# Errors of populations and rates from counted transitions

## Premises and conventions

**P1 (dynamics).** A system moves between two states, 1 and 2, as a continuous-time Markov process. While in state 1 it jumps to state 2 with probability $k_{12}\,ds$ in a time $ds$, whatever its past. The rate of the reverse jump is $k_{21}$. Both rates are positive and constant.

**P2 (population measurement).** The process starts from its stationary distribution and is followed without gaps for a prescribed time $t$. The number of transitions **in both directions together** is $n$, and its expectation is $\bar n$.

**P3 (free energy).** The stationary populations, $p$ of state 1 and $q=1-p$ of state 2, are equilibrium populations at the temperature $T$. The free-energy difference is

$$\Delta G=G_2-G_1=k_BT\ln\frac{p}{q}. \tag{1}$$

**P4 (rate measurement).** Escapes of one kind from one state are counted. They occur at a constant rate $k$, independent of the past, while the system is in that state. A residence clock runs during the stays in that state and halts between them. Observation ends when this clock reaches a prescribed value $\tau$, and the number of escapes counted is $m$.

Angle brackets denote expectations, and a hat marks an estimate. The distribution $\mathrm{Gamma}(b,c)$, with shape $b>0$ and rate parameter $c>0$, has the density

$$f(x)=\frac{c^{\,b}x^{b-1}e^{-cx}}{\Gamma(b)},\qquad x>0. \tag{2}$$

Euler's integral for $\Gamma$ gives its moments, $\langle x^z\rangle=\Gamma(b+z)/[\Gamma(b)\,c^z]$ for $z>-b$. Setting $z=1$ and $z=2$ yields

$$\langle x\rangle=\frac bc,\qquad \mathrm{Var}(x)=\frac{b(b+1)}{c^2}-\frac{b^2}{c^2}=\frac{b}{c^2}. \tag{3}$$

The function $\ln\langle x^z\rangle$ generates the cumulants of $\ln x$. Its first two derivatives at $z=0$ give

$$\langle\ln x\rangle=\psi(b)-\ln c,\qquad \mathrm{Var}(\ln x)=\psi'(b), \tag{4}$$

where $\psi=d\ln\Gamma/db$ is the digamma function.

## (a) Time correlation of the occupation

Let $\chi(s)$ equal 1 when the system is in state 1 at time $s$, and 0 otherwise. By P1, the probability $P(s)$ of state 1 loses $k_{12}P$ and gains $k_{21}(1-P)$ per unit time:

$$\frac{dP}{ds}=-k_{12}P+k_{21}(1-P)=k_{21}-\lambda P,\qquad \lambda=k_{12}+k_{21}.$$

Setting the derivative to zero gives the stationary populations

$$p=\frac{k_{21}}{\lambda},\qquad q=\frac{k_{12}}{\lambda}. \tag{5}$$

The deviation $P-p$ then obeys $d(P-p)/ds=-\lambda(P-p)$. A system known to be in state 1 at time zero has $P(0)=1$, so that $P(s)=p+q\,e^{-\lambda s}$.

The product $\chi(0)\chi(s)$ is 1 when the system is in state 1 at both times, and 0 otherwise. Its expectation is the probability $p$ of the first event times the conditional probability of the second:

$$\langle\chi(0)\chi(s)\rangle=p\,(p+q\,e^{-\lambda s}),\qquad s\ge0.$$

In a stationary process the covariance depends on the separation of the two times and is even in it. Subtracting $\langle\chi\rangle^2=p^2$ therefore gives

$$C(s-s')=\langle\chi(s)\chi(s')\rangle-p^2=pq\,e^{-\lambda|s-s'|}. \tag{6}$$

## (b) Variance of the population

The population is estimated as the fraction of the run spent in state 1. If $\tau_1$ is the total time spent there,

$$\hat p=\frac{\tau_1}{t}=\frac1t\int_0^t\chi(s)\,ds.$$

By P2, $\langle\chi(s)\rangle=p$ at every time, so $\langle\hat p\rangle=p$ and the estimate is unbiased. Squaring $\hat p-p$ and taking the expectation under the integrals gives

$$\mathrm{Var}(\hat p)=\frac1{t^2}\int_0^t\!\!\int_0^tC(s-s')\,ds\,ds'=\frac{2}{t^2}\int_0^t(t-u)\,C(u)\,du.$$

In the last step the factor 2 counts the two equal halves $s>s'$ and $s<s'$ of the square. The weight $t-u$ is the length of the range of $s'$ that is available at a fixed lag $u=s-s'$. Integration by parts gives

$$\int_0^t(t-u)\,e^{-\lambda u}\,du=\frac t\lambda-\frac{1-e^{-\lambda t}}{\lambda^2},$$

and with (6) the variance for a run of any length is

$$\mathrm{Var}(\hat p)=\frac{2pq}{\lambda t}\left[1-\frac{1-e^{-\lambda t}}{\lambda t}\right]. \tag{7}$$

Since $0<1-e^{-\lambda t}<1$, the bracket lies between $1-1/(\lambda t)$ and 1. For $\lambda t\gg1$ the result is

$$\boxed{\mathrm{Var}(\hat p)\simeq\frac{2p(1-p)}{(k_{12}+k_{21})\,t}} \tag{8}$$

The mean of $M$ independent draws of $\chi$ has the variance $pq/M$. Comparison with (8) shows that the run is worth $M=\lambda t/2$ independent draws, one for every two relaxation times $1/\lambda$.

The plot below shows (7) and (8) against $\lambda t$, both divided by the variance $pq$ of a single draw, so that the curves hold for any populations. A run much shorter than $1/\lambda$ rarely leaves its initial state and is worth one draw, so (7) levels off at $pq$, whereas (8) exceeds this value for $\lambda t<2$. For longer runs the two curves merge and fall as $1/t$, with (7) below (8) by a fraction smaller than $1/(\lambda t)$.

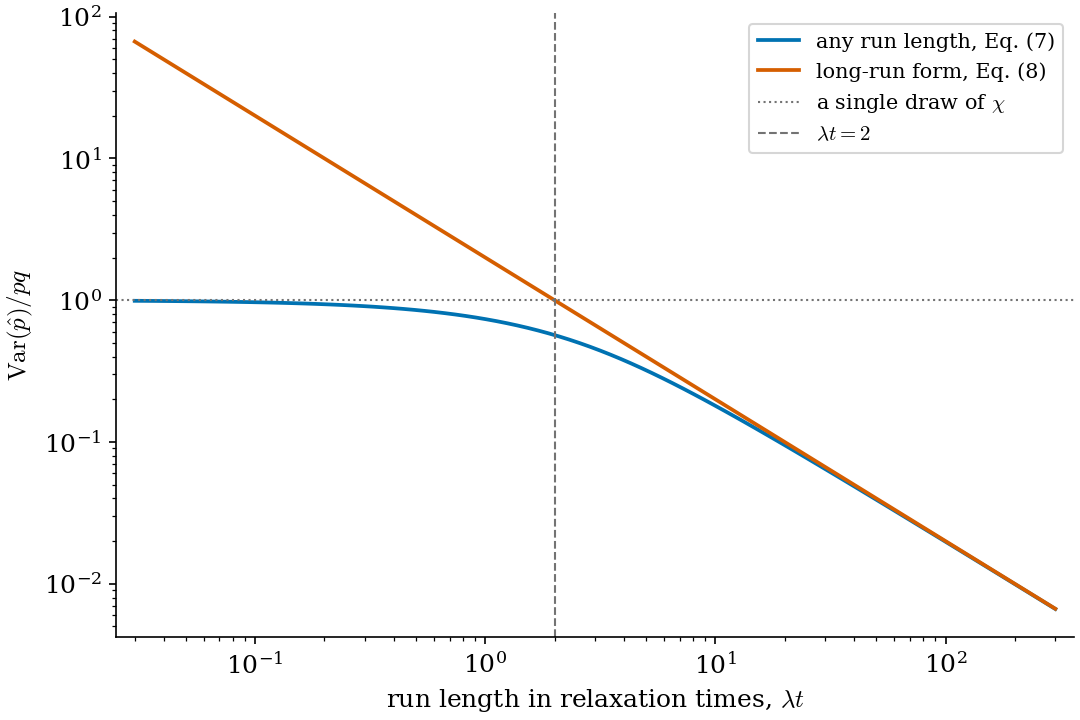

## (c) The variance in terms of counted transitions

In a time $ds$ a transition $1\to2$ occurs with probability $p\,k_{12}\,ds$, and a transition $2\to1$ with probability $q\,k_{21}\,ds$. By (5) both equal $pq\lambda\,ds$. Adding the two and integrating over the run gives

$$\bar n=(p\,k_{12}+q\,k_{21})\,t=2pq\,\lambda t. \tag{9}$$

Substituting $\lambda t=\bar n/(2pq)$ in (8) eliminates the rates:

$$\boxed{\mathrm{Var}(\hat p)\simeq\frac{4p^2(1-p)^2}{\bar n}} \tag{10}$$

Because $pq\le1/4$, equation (9) implies $\lambda t\ge2\bar n$. The variance (7) therefore lies below (10) by a fraction smaller than $1/(2\bar n)$, whatever the populations.

It remains to replace $\bar n$ by the observed count. The probability $S$ that a stay in state 1 outlasts a time $s$ obeys $dS/ds=-k_{12}S$. The stay is thus exponentially distributed with mean $1/k_{12}$, and likewise a stay in state 2 has the mean $1/k_{21}$. A cycle made of one stay in each state contains two transitions and has the mean duration

$$\frac1{k_{12}}+\frac1{k_{21}}=\frac{\lambda}{k_{12}k_{21}}=\frac1{pq\lambda}.$$

Successive cycles are independent by P1. The law of large numbers then gives $n/t\to2pq\lambda$, that is $n/\bar n\to1$, as $t\to\infty$. In the same limit $\hat p\to p$ in probability, since (7) tends to zero. The standard error of a long run can therefore be formed from observed quantities:

$$\sigma_p=\frac{2\hat p(1-\hat p)}{\sqrt n}. \tag{11}$$

## (d) Error of the free-energy difference

Inserting $\hat p$ in (1) gives the estimate $\Delta\hat G=k_BT\ln[\hat p/(1-\hat p)]$. A run of finite length contains no transition with the nonzero probability $p\,e^{-k_{12}t}+q\,e^{-k_{21}t}$, and $\Delta\hat G$ is then infinite. Its standard error $\sigma_G$ is therefore defined as the standard deviation of its limiting normal distribution for long runs.

The central limit theorem for time averages of an irreducible Markov process with finitely many states applies, because both rates are positive. It makes $\hat p$ asymptotically normal, with mean $p$ and variance (10). By the delta method, a function of $\hat p$ with a nonzero derivative at $p$ is then asymptotically normal too, with the standard deviation multiplied by the magnitude of that derivative. Here

$$\frac{d\,\Delta G}{dp}=k_BT\left(\frac1p+\frac1{1-p}\right)=\frac{k_BT}{pq}.$$

Multiplying by the standard deviation $2pq/\sqrt{\bar n}$ from (10) cancels the populations. With $n/\bar n\to1$ from part (c),

$$\boxed{\sigma_G\simeq\frac{2k_BT}{\sqrt n}} \tag{12}$$

At a given temperature and count, the error is independent of $\Delta G$. By (12) and (9), a target error $\delta$ requires the count and run length

$$n_\delta=\left(\frac{2k_BT}{\delta}\right)^2,\qquad t_\delta=\frac{n_\delta}{2pq\lambda}. \tag{13}$$

**Check by a second route.** In place of P2, let the run end after $j$ complete stays in each state, so that $n=2j$ is fixed. A sum of $j$ independent exponential times of rate $k$ is distributed as $\mathrm{Gamma}(j,k)$. The total times $\tau_1$ and $\tau_2$ in the two states are thus independent, with the distributions $\mathrm{Gamma}(j,k_{12})$ and $\mathrm{Gamma}(j,k_{21})$. The estimate is $\Delta\hat G=k_BT(\ln\tau_1-\ln\tau_2)$, and (4) gives

$$\langle\Delta\hat G\rangle=k_BT\ln\frac{k_{21}}{k_{12}}=\Delta G,\qquad \mathrm{Var}(\Delta\hat G)=2(k_BT)^2\,\psi'(j).$$

Comparing the series $\psi'(j)=\sum_{i\ge0}(j+i)^{-2}$ with the integral of the same function shows that $1/j<\psi'(j)<1/j+1/j^2$. Hence

$$\frac{4(k_BT)^2}{n}<\mathrm{Var}(\Delta\hat G)<\frac{4(k_BT)^2}{n}\left(1+\frac2n\right),$$

which reproduces (12) for large $n$ without linearising the logarithm.

## (e) Likelihood of a rate and the Jeffreys prior

Under P4 the counted escapes occur at the constant rate $k$ on the residence clock. Let $W_m(\tau)$ be the probability of $m$ escapes by the clock time $\tau$. In a further interval $d\tau$ the count rises by one with probability $k\,d\tau$, so

$$\frac{dW_m}{d\tau}=k\,(W_{m-1}-W_m),\qquad W_{-1}=0,$$

with $W_0(0)=1$ and $W_m(0)=0$ for $m\ge1$. Substitution confirms that the solution is the Poisson distribution

$$W_m=\frac{(k\tau)^m}{m!}\,e^{-k\tau}. \tag{14}$$

The time $\tau$ includes the last, unfinished stay. Read as a function of $k$ at the observed $m$, equation (14) is the likelihood. The derivatives of its logarithm are

$$\frac{\partial\ln W_m}{\partial k}=\frac mk-\tau,\qquad \frac{\partial^2\ln W_m}{\partial k^2}=-\frac m{k^2}.$$

The likelihood is largest at $\hat k=m/\tau$. The Fisher information is the expectation of minus the second derivative. With the Poisson mean $\langle m\rangle=k\tau$ it is

$$I(k)=\frac{\langle m\rangle}{k^2}=\frac\tau k.$$

The Jeffreys prior is defined as proportional to $\sqrt{I(k)}$, and is therefore proportional to $k^{-1/2}$.

## (f) Posterior distribution of the rate

Take a prior proportional to $k^{a-1}$ on $k>0$. The Jeffreys prior has $a=1/2$, and the prior that is flat in $k$ has $a=1$. Bayes' theorem multiplies the prior by the likelihood (14):

$$f(k\mid m,\tau)\propto k^{m+a-1}e^{-k\tau}.$$

This function has a finite integral when $m+a>0$, which holds for both priors at every count, including $m=0$. Comparison with (2) identifies it as $\mathrm{Gamma}(m+a,\tau)$. For the Jeffreys prior,

$$\boxed{k\mid m,\tau\ \sim\ \mathrm{Gamma}\!\left(m+\tfrac12,\ \tau\right)} \tag{15}$$

By (3), the posterior mean and standard deviation are

$$\langle k\rangle=\frac{m+\frac12}{\tau},\qquad \sigma_k=\frac{\sqrt{m+\frac12}}{\tau}. \tag{16}$$

The relative error $\sigma_k/\langle k\rangle=(m+\frac12)^{-1/2}$ is fixed by the count. Integrating the posterior density gives the probability that the rate lies below a value $k_*$:

$$\Pr(k<k_*)=\frac{\gamma(m+a,\ k_*\tau)}{\Gamma(m+a)},\qquad \gamma(b,x)=\int_0^xy^{b-1}e^{-y}\,dy. \tag{17}$$

A central credible interval of probability $L$ has its ends where (17) equals $(1-L)/2$ and $(1+L)/2$.

The shape $m+\frac12$ depends on the stopping rule in P4. If the count $m\ge1$ is prescribed instead, $\tau$ is distributed as $\mathrm{Gamma}(m,k)$ and the likelihood is again proportional to $k^me^{-k\tau}$. The information is then $m/k^2$, the Jeffreys prior is proportional to $1/k$, and the posterior is $\mathrm{Gamma}(m,\tau)$.

## (g) Upper limit when no escape is counted

For $m=0$ the flat prior gives the posterior density $\tau e^{-k\tau}$, so that $\Pr(k<k_*)=1-e^{-k_*\tau}$. Setting this probability equal to $L$ and solving gives

$$k_*=\frac{-\ln(1-L)}{\tau}. \tag{18}$$

At a level $L$ of 95 percent the numerator is $\ln20$, or 2.996. Rounded upwards, the limit at this level with the flat prior is

$$\boxed{k<\frac3\tau} \tag{19}$$

The same limit follows without a prior. By (14), a run without an escape has the probability $e^{-k\tau}$, which is less than $1-L$ for every rate above (18).

With the Jeffreys prior and $m=0$, the substitution $y=v^2$ in (17) gives $\Pr(k<k_*)=\mathrm{erf}\sqrt{k_*\tau}$. At the same level, $k_*\tau$ then equals 1.92. The factor 3 in (19) thus belongs to the flat prior.

**Range of validity.** Equation (7) rests on P1 and P2 and holds for any run length. Equations (8) and (10) add $\lambda t\gg1$. Equations (11) and (12) are limits for many transitions, and (12) uses P3. Equations (15) to (19) rest on P4 and the stated prior, and need no large count.

## (h) Numerical illustration: vacancy jumps in aluminium

**Model.** One vacancy moves on the fcc lattice of a model aluminium crystal at a temperature of 900 K. The periodic box consists of whole cubic cells, and the starting site is drawn uniformly. The vacancy jumps to each of its 12 nearest neighbours as a Markov process with the rate

$$w=\nu\,e^{-E/k_BT}.$$

The barrier $E$ is an assumed 0.6 eV. The prefactor is assumed equal to the Debye frequency, $\nu=k_B\Theta_D/h$, where $h$ is Planck's constant and the Debye temperature $\Theta_D$ of aluminium is 428 K (compiled value, listed by Wikipedia). All results below are those of this model. The thermal energy $k_BT$ is 77.6 meV, $\nu$ is 8.92 ps$^{-1}$, and $w$ is 3.89 ns$^{-1}$.

**Reduction to two states.** In units of half the cube edge, the fcc sites are the integer triples with an even sum. Let state 1 contain the sites with three even coordinates, and state 2 those with two odd coordinates. A nearest-neighbour jump changes two coordinates by $\pm1$.

From a site of state 1, all 12 jumps lead to state 2. From a site of state 2, the 4 jumps that change both odd coordinates lead to state 1, and the other 8 stay within state 2. These numbers are the same for every site of a state, so P1 holds with

$$k_{12}=12w,\qquad k_{21}=4w,\qquad \lambda=16w,\qquad p=\tfrac14.$$

By (1), the true difference is $\Delta G=-k_BT\ln3$, or −85.2 meV. The model also allows jumps to the 6 second neighbours, with an unknown total rate $k'$. Such a jump changes one coordinate by $\pm2$ and so leaves the state unchanged.

**Expected errors.** For a run of 2.5 ns, $\lambda t$ is 156, and (9) gives $\bar n=6wt$, or 58.4 transitions. The bracket in (7) is 0.9936. The standard deviation of $\hat p$ is 0.04891 from (7) and 0.04907 from (8). Equation (12), evaluated at $\bar n$, predicts an error in $\Delta G$ of 20.3 meV.

**Readings.** The following record of such a run is made up for the exercise.

| Quantity | Reading |
|---|---|
| Time in state 1, $\tau_1$ | 0.68 ns |
| Transitions between the states, $n$ | 56 |
| Nearest-neighbour jumps of all kinds, $m$ | 110 |
| Second-neighbour jumps | 0 |

**Population and free energy.** The estimate $\hat p=\tau_1/t$ is 0.272, with a standard error of 0.053 from (11). With (12), the free-energy difference is

$\Delta\hat G$ = **-76 ± 21 meV**.

The true value lies within one standard error of this estimate. By (13), reducing the error to 2 meV requires 6010 transitions, or a run of 257 ns.

**Jump rate.** Every site has the same total nearest-neighbour escape rate $k=12w$. The residence clock therefore runs throughout, and P4 holds with $\tau=t$. The posterior (15) has the shape 110.5. Dividing (16) by 12 gives

$w$ = **3.68 ± 0.35 ns$^{-1}$**.

By (17), the central 95 percent interval for $w$ runs from 3.03 to 4.40 ns$^{-1}$, and it contains the model's rate.

With $\nu$ taken as known, the barrier is $E=k_BT\ln(12\nu/k)$. By (4) its posterior mean is $k_BT[\ln(12\nu t)-\psi(m+\frac12)]$, or 0.605 eV. Its standard deviation is $k_BT\sqrt{\psi'(m+\frac12)}$, or 0.007 eV.

**The jump that was not seen.** No second-neighbour jump occurred in the residence time $\tau=t$. At the level of 95 percent, (18) limits the total rate $k'$ to less than **1.20 ns$^{-1}$** with the flat prior. The Jeffreys prior gives 0.768 ns$^{-1}$.

Assume the same prefactor for this jump, so that $k'=6\nu\,e^{-E'/k_BT}$. The rate falls monotonically with the barrier $E'$, and $k'<k_*$ is equivalent to $E'>k_BT\ln(6\nu/k_*)$. With the prior flat in $k'$, the run therefore places the second-neighbour barrier above **0.83 eV** with a posterior probability of 95 percent.